# Logarithmic charge loss of a leaky cycled cell

**Signs and premises.** $Q$ is the magnitude of stored electron charge and $J$ that of the leakage current density; charges and capacitances are per tunnel area. At rest all terminals are grounded, without fixed oxide charge or work-function offsets, so $Q=C_Tt_{ox}F$ and $C_Tt_{ox}\,dF/dt=-J$. At threshold, with fixed read biases, the floating-gate potential is fixed. Lost charge is therefore balanced by $C_{pp}\Delta V$:

$$\Delta V=\frac{C_Tt_{ox}(F_i-F)}{C_{pp}}.$$

**Where the logarithm comes from.** Let $u=F/F_0$, $u_i=F_i/F_0$, $\tau=C_Tt_{ox}F_0/J_0$ and $x=t/\tau$. If $J=J_0e^u$, then $d(e^{-u})/dx=1$, hence

$$F=F_i-F_0\ln(1+t/T),\qquad T=\tau e^{-u_i}.$$

The dimensionless groups are $u,u_i,x$; here $u_i-u$ depends on $s=t/T$ alone.

**Early and late.** For $s\ll1$ the loss is $F_0(s-s^2/2)$; for $s\gg1$ it is $F_0(\ln s+1/s)$. The leading terms never cross, since $s-\ln s$ has minimum 1. A crossover can instead be set at $t=T$, where the loss rate has halved.

**Low charge needs a return current.** The logarithm reaches $F=0$ at $t_z=\tau-T$, with $J=J_0$ still flowing. An assumed odd closure, $J=2J_0\sinh u$, removes this current. With $y=e^{-u}$, $dy/dx=1-y^2$, so

$$\operatorname{artanh}e^{-u}=\operatorname{artanh}e^{-u_i}+x,$$

or equivalently $\tanh(u/2)=a e^{-2x}$, $a=\tanh(u_i/2)$.

Put $q=e^{-u_i}$ and $E=q+x\ll1$. Expanding $\operatorname{artanh}y=y+y^3/3$ gives $u=-\ln E+(E^3-q^3)/(3E)$: the logarithm plus its leading correction.

**One parameter at a time.** Taylor expansion of the closed solution gives these limits, with the other parameters fixed:

| Parameter | Small | Large | Crossover scales |
|---|---|---|---|
| $t$ or $J_0$ | $u_i-u=2x\sinh u_i(1-x\cosh u_i)$ | $u=2ae^{-2x}(1+a^2e^{-4x}/3)$ | $x\cosh u_i=1$; $x=1$ |
| $C_T$ or $t_{ox}$ | large-$t$ form | small-$t$ form | $x\cosh u_i=1$; $x=1$ |
| $F_i$ | $u=u_ie^{-2x}[1-u_i^2(1-e^{-4x})/12]$ | $u=-\ln\tanh x-2q/\sinh2x$ | $u_i=1$; $q=x$ |
| $F_0$ | $u=2e^{-2x}(1-2q+e^{-4x}/3)$ | $F_i-F=2xF_i(1-x)$ | $u_i=1$; $x=1$ |

At fixed $C_T$, $\Delta V\propto1/C_{pp}$ throughout $0<C_{pp}<C_T$, without a crossover.

**A partially programmed embedded cell.** The model assumes $t_{ox}=$ 9 nm, $C_T=$ 10⁻⁶ F/cm², $C_{pp}=$ 5 × 10⁻⁷ F/cm², $F_0=$ 4 × 10⁵ V/cm, $J_0=$ 10⁻¹⁵ A/cm² and $F_i=$ 8 × 10⁵ V/cm. Thus $u_i=$ 2, the stored shift is 1.44 V, $\tau=$ 3.60 × 10⁸ s and $T=$ 4.87 × 10⁷ s. The closed solution reaches $F=F_0$ at 8.99 × 10⁷ s; the logarithm reaches zero field at 3.11 × 10⁸ s.

| Time (s) | Logarithmic $\Delta V$ (V) | Closed $\Delta V$ (V) |
|---|---|---|
| 10⁷ | 0.134 | 0.132 |
| 4 × 10⁸ | 1.60 | 1.32 |

At the later time the logarithm removes more than the stored shift; the closed solution leaves a positive remainder of 0.119 V.

The plot below shows $\Delta V$ against time for both solutions, with $F_i=$ 8 × 10⁵ V/cm, $F_0=$ 4 × 10⁵ V/cm and the other cell parameters held at the values above. The two curves nearly coincide at early times and then separate. The logarithm crosses the stored shift of 1.44 V at $t_z$ and keeps rising, whereas the closed solution levels off towards that shift from below.

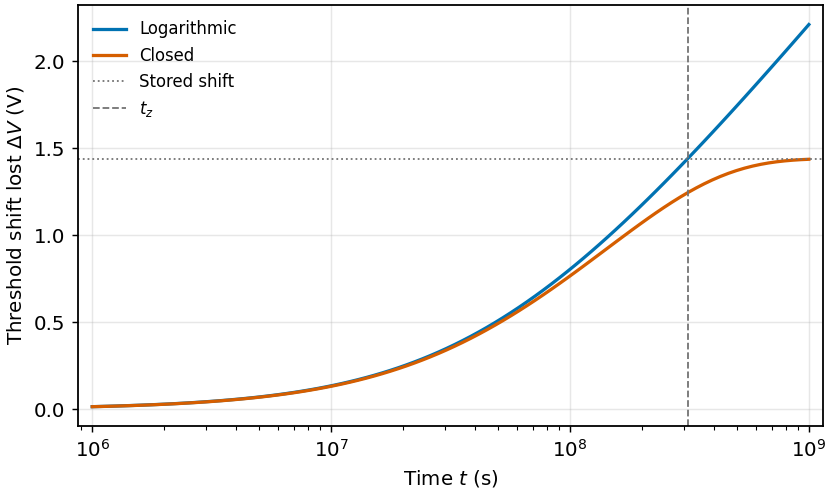

